\section*{Optimum length of an electro-absorption modulator and its response to changed absorption}

\subsection*{Result}

A silicon waveguide carries a double-layer graphene absorber of length $L$. The guided power decays as $e^{-\alpha L}$, with power absorption coefficient $\alpha_0>0$ in the on state and $\alpha_1=r\alpha_0$, $r>1$, in the off state. Both coefficients are uniform along the absorber and independent of power; reflections are left out. With $P_{\mathrm{in}}$ the power entering the absorber, the optical modulation amplitude is the difference of the two output powers,
\begin{equation}
M(L)=P_{\mathrm{in}}\left(e^{-\alpha_0L}-e^{-\alpha_1L}\right).
\label{eq:oma}
\end{equation}
It has a single maximum, at $L_*$, with value $M_*$:
\begin{equation}
L_*=\frac{\ln r}{\alpha_1-\alpha_0},\qquad
M_*=P_{\mathrm{in}}A(r),\qquad
A(r)=\left(1-\frac1r\right)r^{-1/(r-1)}.
\label{eq:opt}
\end{equation}
Thus $M_*/P_{\mathrm{in}}$ depends on the absorption ratio alone. Its logarithmic sensitivity is
\begin{equation}
g(r)=\frac{d\ln A}{d\ln r}=\frac{r\ln r}{(r-1)^2}>0,
\label{eq:g}
\end{equation}
and $g$ decreases as $r$ grows.

\subsection*{Question}

A model modulator has $r=10$, an assumed $\alpha_0=20\ \mathrm{cm^{-1}}$ and an assumed $P_{\mathrm{in}}=1\ \mathrm{mW}$. How do the length and the modulation amplitude respond to each of these changes, made separately from the optimised reference?
\begin{itemize}
\item[(a)] Both coefficients are multiplied by $s=1.5$, and the length is optimised again.
\item[(b)] Both coefficients are multiplied by the same $s$, but the length stays at the old $L_*$.
\item[(c)] $\alpha_0$ doubles at fixed $\alpha_1$, and the length is optimised again.
\item[(d)] $\alpha_1$ doubles at fixed $\alpha_0$, and the length is optimised again.
\end{itemize}

\subsection*{Prediction by reasoning}

\textbf{(a)} The ratio is unchanged, so the amplitude is unchanged. The difference $\alpha_1-\alpha_0$ grows by $s$, so the length shrinks by the factor $1/s$.

\textbf{(b)} The old length is now too long by the factor $s$, so the amplitude falls. With the reference on-state transmission $t=r^{-1/(r-1)}$, the retained fraction is
\begin{equation}
\frac{M}{M_*}=t^{\,s-1}\,\frac{1-r^{-s}}{1-r^{-1}}>t^{\,s-1}\qquad(s>1).
\label{eq:fixed}
\end{equation}
The loss is therefore less than $12.0\,\%$.

\textbf{(c)} The ratio halves, so the amplitude falls. Since $g$ is larger at smaller ratios, the amplitude drops below $2^{-g(r)}$ of its old value. With $g(r)=0.284$, the loss exceeds $17.9\,\%$.

\textbf{(d)} The ratio doubles, so the amplitude rises. Here $g$ falls along the way, and the gain stays below $21.8\,\%$.

In (c) and (d) the optimum length shortens, because $L_*$ is the mean of $1/\alpha$ over the interval from $\alpha_0$ to $\alpha_1$:
\begin{equation}
L_*=\frac{1}{\alpha_1-\alpha_0}\int_{\alpha_0}^{\alpha_1}\frac{d\alpha}{\alpha}.
\label{eq:mean}
\end{equation}
Raising the lower limit removes the largest values of $1/\alpha$; raising the upper limit adds smaller ones. Either change lowers the mean.

\subsection*{Calculation}

Equation~\eqref{eq:oma} gives row (b), and equation~\eqref{eq:opt} gives the others. The last column is the change of amplitude relative to the reference.

\begin{center}
\begin{tabular}{lcccc}
Case & Ratio & Length ($\mu\mathrm{m}$) & Amplitude (mW) & Change (\%)\\
\hline
Reference & $r$ & $128$ & $0.697$ & $0$\\
(a) & $r$ & $85.3$ & $0.697$ & $0$\\
(b) & $r$ & $128$ & $0.660$ & $-5.32$\\
(c) & $r/2$ & $101$ & $0.535$ & $-23.2$\\
(d) & $2r$ & $78.8$ & $0.811$ & $16.4$
\end{tabular}
\end{center}

All signs and bounds agree with the predictions. Doubling the on-state absorption costs more amplitude than doubling the off-state absorption gains.

Compared with the reference, scaling both coefficients by $s=1.5$ moves the maximum to a shorter length at the same height, whereas doubling $\alpha_0$ lowers the maximum and doubling $\alpha_1$ raises it. The curves show $M(L)$ at $P_{\mathrm{in}}=1\ \mathrm{mW}$, with $r=10$ and $\alpha_0=20\ \mathrm{cm^{-1}}$ in the reference. The vertical line marks the reference $L_*$; where it meets the curve for the scaled coefficients, it gives the amplitude of case (b).

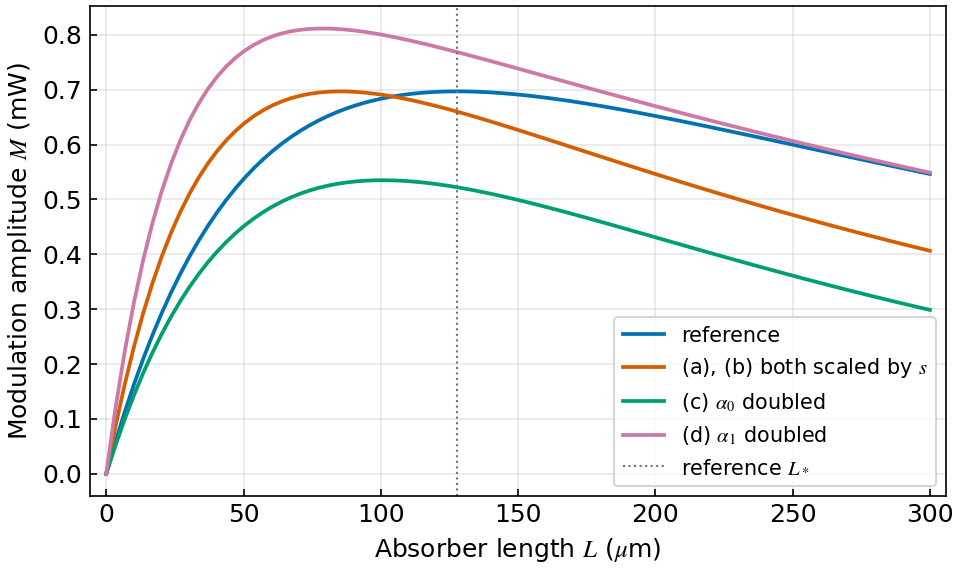

\subsection*{Proof}

\textbf{Optimum.} Differentiating \eqref{eq:oma} gives
\begin{equation}
\frac{dM}{dL}=P_{\mathrm{in}}\,\alpha_0e^{-\alpha_0L}\left[r\,e^{-(\alpha_1-\alpha_0)L}-1\right].
\end{equation}
The bracket decreases with $L$ and changes from positive to negative where $e^{(\alpha_1-\alpha_0)L}=r$. This is the single maximum $L_*$. There,
\begin{equation}
e^{-\alpha_0L_*}=r^{-1/(r-1)}=t,\qquad e^{-\alpha_1L_*}=\frac{t}{r},
\end{equation}
and their difference gives $A(r)$. Replacing these transmissions by $t^s$ and $(t/r)^s$ gives \eqref{eq:fixed}.

\textbf{Sensitivity.} From $\ln A=\ln(r-1)-\ln r-\ln r/(r-1)$,
\begin{equation}
\frac{d\ln A}{dr}=\frac1{r-1}-\frac1r-\frac1{r(r-1)}+\frac{\ln r}{(r-1)^2}
=\frac{\ln r}{(r-1)^2},
\end{equation}
since the first three terms cancel. Multiplication by $r$ gives \eqref{eq:g}.

\textbf{Decrease of $g$.} With $u=\ln r>0$,
\begin{equation}
g=\frac{u}{4\sinh^2(u/2)},\qquad
\frac{d\ln g}{du}=\frac1u-\coth\frac u2<0,
\end{equation}
because $\tanh(u/2)<u/2$ implies $\coth(u/2)>2/u$. Integrating $g$ over a step $\ln2$ above and below $\ln r$ yields, for $r>2$,
\begin{equation}
\ln\frac{A(2r)}{A(r)}<g(r)\ln2<\ln\frac{A(r)}{A(r/2)}.
\end{equation}
These inequalities give the bounds in (c) and (d), and show that the loss factor in (c) outweighs the gain factor in (d): $A(2r)\,A(r/2)<A(r)^2$.